# Field enhancement at the rounded edge of a guard ring

**Problem.** A $p^+$ guard ring is diffused into a uniformly doped $n$-type semiconductor. Its edge is a one-sided cylindrical junction of radius $r$, depleted out to the radius $d$. Find the peak field and the total junction voltage in terms of $r$ and $d$. Prove that the peak field exceeds that of a planar junction at the same voltage, and that it tends to the planar value when $r$ is much larger than the depletion width. Evaluate the result for a Zn-diffused ring in $n$-GaAs at 30 V.

## 1. Premises and conventions

SI units are used. The elementary charge is $q>0$, the electrostatic potential is $\phi$, and the electric field is $-\nabla\phi$.

1. **Geometry.** In cross-section the $p^+$ region has a flat bottom at depth $r$, which ends on each side in a quarter circle of radius $r$ centred on the surface. The curvature of the ring in the plane of the wafer is set to zero, so that the edge is straight along its length. The edge is treated as a sector of a full circular cylinder: the potential is a function of the distance $\rho$ from the cylinder axis, and no electric flux crosses the two planes that bound the sector. The flat bottom is treated separately as an infinite planar junction.

2. **Doping.** The junction is abrupt and carries no sheet charge. The ionised acceptors have the uniform net density $N_A$ for $\rho<r$, and the ionised donors have the uniform net density $N$ for $\rho>r$. "One-sided" means the limit $N_A/N\to\infty$.

3. **Depletion approximation.** The region $a<\rho<d$, with $0<a<r<d$, contains no mobile carriers. Outside it the semiconductor is neutral and free of field. The depletion width on the $n$ side is $w=d-r$.

4. **Dielectric.** The problem is electrostatic, and the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform, isotropic and independent of the field.

5. **Voltage.** The total junction voltage $V>0$ is the potential of the neutral $n$ region minus that of the neutral $p^+$ region. It is the sum of the built-in voltage and the applied reverse bias. Each neutral region is an equipotential, so the edge and the flat bottom carry the same $V$.

The radial field component is written $E_\rho$. It will turn out to be negative, and its magnitude is $F=-E_\rho$. The symbol $E$ denotes the largest value of $F$. All results below hold under premises 1 to 5.

## 2. The field and its peak

### The $n$ side

For $r<\rho<d$ the charge density is $+qN$. For a radial field with cylindrical symmetry, Gauss's law reads

$$\frac{1}{\rho}\frac{\mathrm d}{\mathrm d\rho}\left(\rho E_\rho\right)=\frac{qN}{\varepsilon}.$$

Multiply by $\rho$ and integrate from $\rho$ to $d$. The field is continuous at $d$ and vanishes in the neutral region, so $E_\rho(d)=0$ and

$$0-\rho E_\rho(\rho)=\frac{qN}{\varepsilon}\,\frac{d^2-\rho^2}{2}.$$

Thus $E_\rho<0$: the field points toward the axis, from the donors to the acceptors. Its magnitude is

$$F(\rho)=\frac{qN}{2\varepsilon}\left(\frac{d^2}{\rho}-\rho\right),\qquad r\le\rho\le d. \tag{1}$$

The angle of the sector does not appear, because the enclosed charge and the area crossed by the flux are both proportional to it. The slope of (1) is

$$\frac{\mathrm dF}{\mathrm d\rho}=-\frac{qN}{2\varepsilon}\left(\frac{d^2}{\rho^2}+1\right)<0,$$

so on the $n$ side the field is largest at $\rho=r$.

### The $p^+$ side

For $a<\rho<r$ the charge density is $-qN_A$. The same integration, now starting from $E_\rho(a)=0$, gives

$$F(\rho)=\frac{qN_A}{2\varepsilon}\left(\rho-\frac{a^2}{\rho}\right),\qquad a\le\rho\le r. \tag{2}$$

Both $\rho$ and $-a^2/\rho$ increase with $\rho$, so on this side too the field is largest at $\rho=r$. The peak therefore lies at the metallurgical junction, and (1) gives its value:

$$\boxed{E=\frac{qN\,(d^2-r^2)}{2\varepsilon r}} \tag{3}$$

### The one-sided limit

With no sheet charge at $\rho=r$, expressions (1) and (2) must agree there. This is the condition of charge neutrality,

$$N_A\,(r^2-a^2)=N\,(d^2-r^2). \tag{4}$$

The depleted layer on the $p^+$ side consequently has the thickness

$$r-a=\frac{N}{N_A}\,\frac{d^2-r^2}{r+a}<\frac{N}{N_A}\,\frac{d^2-r^2}{r}.$$

Inside this layer $F<E$, so the voltage $V_A$ across it satisfies

$$V_A=\int_a^r F\,\mathrm d\rho<E\,(r-a). \tag{5}$$

At fixed $N$, $r$ and $d$, the peak field (3) does not depend on $N_A$, while $r-a\to0$ as $N_A/N\to\infty$. Hence $V_A\to0$, and in the one-sided limit the whole of $V$ falls across the $n$ side.

## 3. The junction voltage

Since $\mathrm d\phi/\mathrm d\rho=-E_\rho=F$, the voltage is the integral of (1) across the depleted shell:

$$V=\phi(d)-\phi(r)=\frac{qN}{2\varepsilon}\int_r^d\left(\frac{d^2}{\rho}-\rho\right)\mathrm d\rho=\frac{qN}{2\varepsilon}\left[d^2\ln\rho-\frac{\rho^2}{2}\right]_r^d .$$

Inserting the limits gives

$$\boxed{V=\frac{qN}{2\varepsilon}\left(d^2\ln\frac{d}{r}-\frac{d^2-r^2}{2}\right)} \tag{6}$$

Equations (3) and (6) give the peak field as a function of voltage, with $d$ as the parameter. To see that each voltage fixes one value of $d$, differentiate (6) at fixed $r$:

$$\frac{\partial V}{\partial d}=\frac{qN}{2\varepsilon}\left(2d\ln\frac dr+d-d\right)=\frac{qN}{\varepsilon}\,d\ln\frac dr .$$

This derivative is positive for $d>r$ and grows without bound. Since $V=0$ at $d=r$, the voltage rises monotonically from zero to infinity, and every $V>0$ belongs to a single $d>r$. Integrating the derivative back from $r$ gives a second form of (6), which is needed in Section 6:

$$V=\frac{qN}{\varepsilon}\int_r^d\rho\,\ln\frac{\rho}{r}\;\mathrm d\rho . \tag{7}$$

## 4. The planar junction at the same voltage

Let $x$ be the distance into the $n$ region below the flat bottom, and let $L$ be the depletion width there. Gauss's law in one dimension gives $\mathrm dF/\mathrm dx=-qN/\varepsilon$ for the field magnitude. With $F(L)=0$,

$$F(x)=\frac{qN}{\varepsilon}\,(L-x).$$

The peak field $E_p$ is the value at $x=0$, and the voltage is the integral of $F$ from $0$ to $L$:

$$E_p=\frac{qNL}{\varepsilon},\qquad V=\frac{qNL^2}{2\varepsilon}. \tag{8}$$

Solving for the width and the field in terms of the voltage gives

$$L=\sqrt{\frac{2\varepsilon V}{qN}},\qquad E_p=\sqrt{\frac{2qNV}{\varepsilon}}=\frac{2V}{L}. \tag{9}$$

The **enhancement factor** is defined as $\beta=E/E_p$, with both fields taken at the same $V$, $N$ and $\varepsilon$.

## 5. Reduction to one parameter

Introduce the positive dimensionless variables

$$u=\frac{d^2}{r^2}-1,\qquad s=\frac{L}{r}.$$

Then $d^2-r^2=r^2u$ and $d^2\ln(d/r)=\tfrac12r^2(1+u)\ln(1+u)$. Equations (3) and (6) become

$$E=\frac{qNr}{2\varepsilon}\,u,\qquad V=\frac{qNr^2}{4\varepsilon}\,g(u), \tag{10}$$

where

$$g(u)=(1+u)\ln(1+u)-u .$$

This function has the properties

$$g(0)=0,\qquad g'(u)=\ln(1+u),\qquad g''(u)=\frac{1}{1+u}, \tag{11}$$

so $g'(0)=0$ and $g$ is strictly increasing for $u>0$.

The condition of equal voltage follows by equating $V$ in (8) and (10). It reads $L^2/2=r^2g(u)/4$, or

$$g(u)=2s^2. \tag{12}$$

Dividing $E$ in (10) by $E_p$ in (8) gives $\beta=ru/(2L)$. With (12) this can be written in two ways:

$$\beta=\frac{u}{2s},\qquad \frac{1}{\beta^2}=\frac{2g(u)}{u^2}. \tag{13}$$

By (12), $u$ is a strictly increasing function of $s$. The enhancement therefore depends on voltage, doping, permittivity and radius through the single ratio $s=L/r$.

Equation (12) can be solved in closed form. Put $1+u=\mathrm e^{\,z+1}$, where $u>0$ corresponds to $z>-1$. Then

$$g=\mathrm e^{\,z+1}(z+1)-\mathrm e^{\,z+1}+1=z\,\mathrm e^{\,z+1}+1,$$

and (12) becomes $z\,\mathrm e^{z}=(2s^2-1)/\mathrm e$. The inverse of $z\,\mathrm e^z$ on $z>-1$ is by definition the principal branch $\mathrm W_0$ of the Lambert function. Hence

$$u=\exp\left[1+\mathrm W_0\!\left(\frac{2s^2-1}{\mathrm e}\right)\right]-1,\qquad d=r\sqrt{1+u}. \tag{14}$$

## 6. Comparison at equal voltage

### The edge field exceeds the planar field

Because $g(0)=g'(0)=0$, Taylor's theorem with the integral remainder expresses $g$ through its second derivative in (11):

$$g(u)=\int_0^u\frac{u-v}{1+v}\,\mathrm dv=u^2\int_0^1\frac{1-t}{1+ut}\,\mathrm dt .$$

The last step is the substitution $v=ut$. Inserting this in (13) gives

$$\frac{1}{\beta^2}=2\int_0^1\frac{1-t}{1+ut}\,\mathrm dt . \tag{15}$$

For $u>0$ and $0<t<1$ the denominator is greater than 1 and the numerator is positive. Therefore

$$\frac{1}{\beta^2}<2\int_0^1(1-t)\,\mathrm dt=1 .$$

Since $\beta$ is positive, this proves that at every $V>0$ and every finite radius

$$\boxed{E>E_p} \tag{16}$$

### The enhancement grows as the edge sharpens

The integrand of (15) decreases strictly as $u$ increases, so $\beta$ increases strictly with $u$, and hence with $s$. Now $s=\sqrt{2\varepsilon V/(qN)}\,/\,r$. With the other quantities held fixed, $\beta$ therefore rises when the radius is reduced, when the voltage is raised, or when the doping is lowered.

There is no upper limit to this rise. As $s\to\infty$, equation (12) requires $u\to\infty$, and (13) gives

$$\frac{1}{\beta^2}<\frac{2(1+u)\ln(1+u)}{u^2}\to0 .$$

### The depletion layer is thinner at the edge

For $\rho>r$,

$$\ln\frac\rho r=\int_r^\rho\frac{\mathrm d\rho'}{\rho'}>\frac{\rho-r}{\rho},$$

because $1/\rho'>1/\rho$ inside the interval. Using this in (7), and equating the result to the planar voltage in (8), gives

$$\frac{L^2}{2}=\int_r^d\rho\ln\frac\rho r\,\mathrm d\rho>\int_r^d(\rho-r)\,\mathrm d\rho=\frac{w^2}{2}.$$

Hence

$$w<L. \tag{17}$$

## 7. The planar limit

### Proof of the limit

Write $d^2-r^2=w(2r+w)$ in (3). The peak field becomes

$$E=\frac{qNw}{\varepsilon}\left(1+\frac{w}{2r}\right),$$

and division by $E_p=qNL/\varepsilon$ gives

$$\beta=\frac wL\left(1+\frac{w}{2r}\right). \tag{18}$$

The first factor is less than 1 by (17). Together with (16), this encloses the enhancement between two bounds:

$$1<\beta<1+\frac{w}{2r}<1+\frac{L}{2r}. \tag{19}$$

Both upper bounds tend to 1 when the radius becomes much larger than the depletion width, whether that width is taken as $w$ or as $L$. By the squeeze theorem,

$$\boxed{E\to E_p\quad\text{as}\quad w/r\to0} \tag{20}$$

Equation (18) then shows that $w/L\to1$, so the depletion width tends to its planar value as well.

### Rate of approach

Integrating the geometric series for $g''$ twice, with $g(0)=g'(0)=0$, gives for $u<1$

$$g(u)=\frac{u^2}{2}-\frac{u^3}{6}+\frac{u^4}{12}-\dots$$

By (12), $s=\tfrac u2\sqrt{1-u/3+\dots}$, which is analytic at $u=0$ with non-zero slope. The inverse function theorem therefore guarantees a power series for $u$ in $s$ near $s=0$. In view of (13), write it as

$$u=2s\beta=2s\,(1+b_1s+b_2s^2+\dots).$$

Substituting in the series for $g$ and collecting powers of $s$ gives

$$g=2s^2+\left(4b_1-\frac43\right)s^3+\left(2b_1^2+4b_2-4b_1+\frac43\right)s^4+O(s^5).$$

Equation (12) requires both brackets to vanish. The first gives $b_1=1/3$. The second then reduces to $2/9+4b_2=0$, so $b_2=-1/18$. Thus

$$\beta=1+\frac{s}{3}-\frac{s^2}{18}+O(s^3),\qquad s=\frac Lr. \tag{21}$$

### An upper bound for every radius

The first two terms of (21) bound $\beta$ from above for all $s>0$. To prove this, define

$$H(s)=g\!\left(2s+\tfrac23s^2\right)-2s^2,\qquad H(0)=0 .$$

The chain rule and (11) give $H'(s)=\left(2+\tfrac43s\right)k(s)$, where

$$k(s)=\ln\!\left(1+2s+\tfrac23s^2\right)-\frac{6s}{3+2s},\qquad k(0)=0 .$$

One more differentiation gives

$$k'(s)=\frac{2(3+2s)}{3+6s+2s^2}-\frac{18}{(3+2s)^2}=\frac{4s^2(9+4s)}{(3+6s+2s^2)(3+2s)^2}>0 .$$

Hence $k>0$ for $s>0$, so $H'>0$ and $H>0$. By (12), this says that $g(2s+\tfrac23s^2)>g(u)$. Since $g$ is increasing, $u<2s+\tfrac23s^2$, and division by $2s$ yields

$$\beta<1+\frac{L}{3r}. \tag{22}$$

## 8. Two consequences for the ring

**Radius for a prescribed enhancement.** Suppose that $\beta$ must not exceed a chosen value $\beta_0>1$ at the voltage $V$. By (22), it is sufficient that

$$r\ge\frac{L}{3(\beta_0-1)}. \tag{23}$$

Because $\beta$ falls monotonically with $r$, the smallest admissible radius $r_0$ is the one at which $\beta=\beta_0$. By (13) it is found from

$$\frac{u_0^2}{2g(u_0)}=\beta_0^2,\qquad r_0=\frac{2\beta_0L}{u_0}. \tag{24}$$

**Voltage for a prescribed field.** By (10), the edge reaches a chosen peak field $E_*$ at the voltage

$$V_*=\frac{qNr^2}{4\varepsilon}\,g(u_*),\qquad u_*=\frac{2\varepsilon E_*}{qNr}. \tag{25}$$

By (9), the flat bottom reaches the same field at the voltage $\varepsilon E_*^2/(2qN)=qNr^2u_*^2/(8\varepsilon)$. The ratio of the edge voltage to the planar voltage is $2g(u_*)/u_*^2$, which was shown in Section 6 to be less than 1. As the voltage rises, the edge therefore reaches any given field before the flat bottom does.

## 9. Numerical illustration: Zn-diffused ring in $n$-GaAs

The total junction voltage, built-in voltage included, is $V$ = 30 V. The static dielectric constant of GaAs is $\varepsilon_r$ = 12.87 (compiled value at 300 K, Rakita 2019). The Zn-diffused ring is modelled as an abrupt $p^+$ region with an assumed edge radius $r$ = 1 µm and an assumed acceptor density $N_A$ = 10¹⁹ cm⁻³. The $n$ region has an assumed donor density $N$ = 5 × 10¹⁵ cm⁻³. The results below are those of this model.

**Flat bottom.** Equation (9) gives the depletion width $L$ = 2.92 µm and the peak field $E_p$ = 205 kV/cm. The curvature parameter is $s=L/r$ = 2.92.

**Depletion at the edge.** Equation (12) requires $g(u)$ = 17.07, and (14) gives the solution $u$ = 10.29. The outer depletion radius is $d$ = 3.36 µm. The depletion width is $w$ = 2.36 µm, smaller than $L$ as (17) requires.

**Peak field at the edge.** Equation (3) gives $E$ = 362 kV/cm. The enhancement factor is $\beta$ = 1.76, which lies between 1 and the upper bound 1.97 from (22).

The enhancement factor $\beta$ from (13) and (14) is plotted against $s=L/r$, the single ratio through which voltage, doping, permittivity and radius enter, together with the series (21) and the bound (22). It tends to the planar value 1 as $s\to0$ and rises steadily as the edge sharpens, always staying below $1+s/3$. The series follows it closely only for $s$ below about 1, so the GaAs ring, marked at $s$ = 2.92, needs the exact solution, $\beta$ = 1.76.

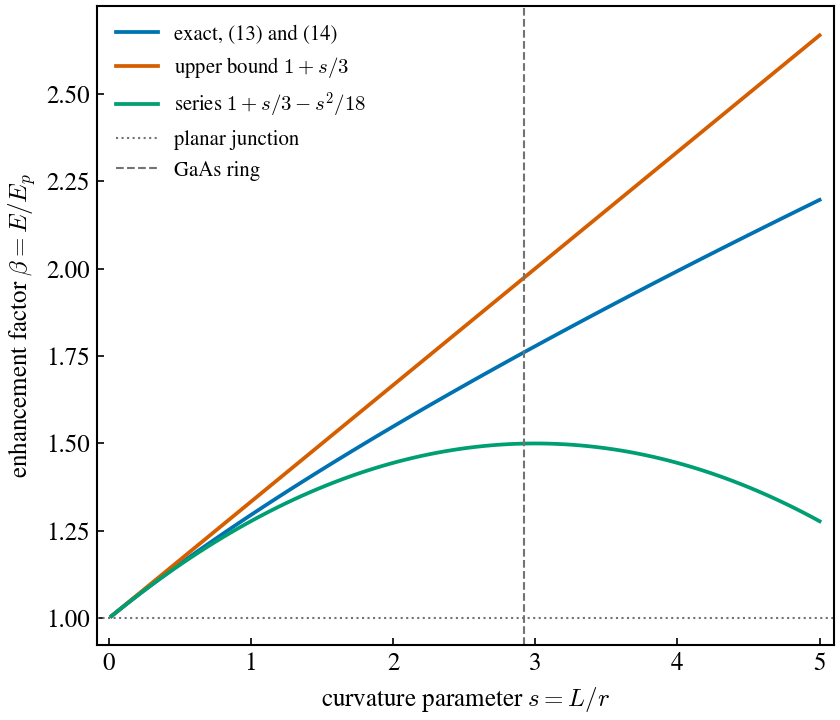

**Check of the one-sided premise.** For this value of $d$, equation (4) gives a depleted thickness $r-a$ = 2.58 nm on the $p^+$ side. By (5), the voltage across it is below $E(r-a)$ = 0.093 V. This bound is 0.31 % of $V$.

**Consequences.** By (25) with $E_*=E_p$, the edge reaches at a total voltage of 12.9 V the field that the flat bottom reaches at 30 V. To hold the enhancement at 30 V to a chosen $\beta_0$ = 1.2, equation (24) requires a radius of at least $r_0$ = 4.47 µm; the sufficient condition (23) gives the larger value 4.87 µm.

**Answer.** At 30 V the peak field at the rounded edge of the model ring is **362 kV/cm**, which is **1.76** times the planar field of 205 kV/cm.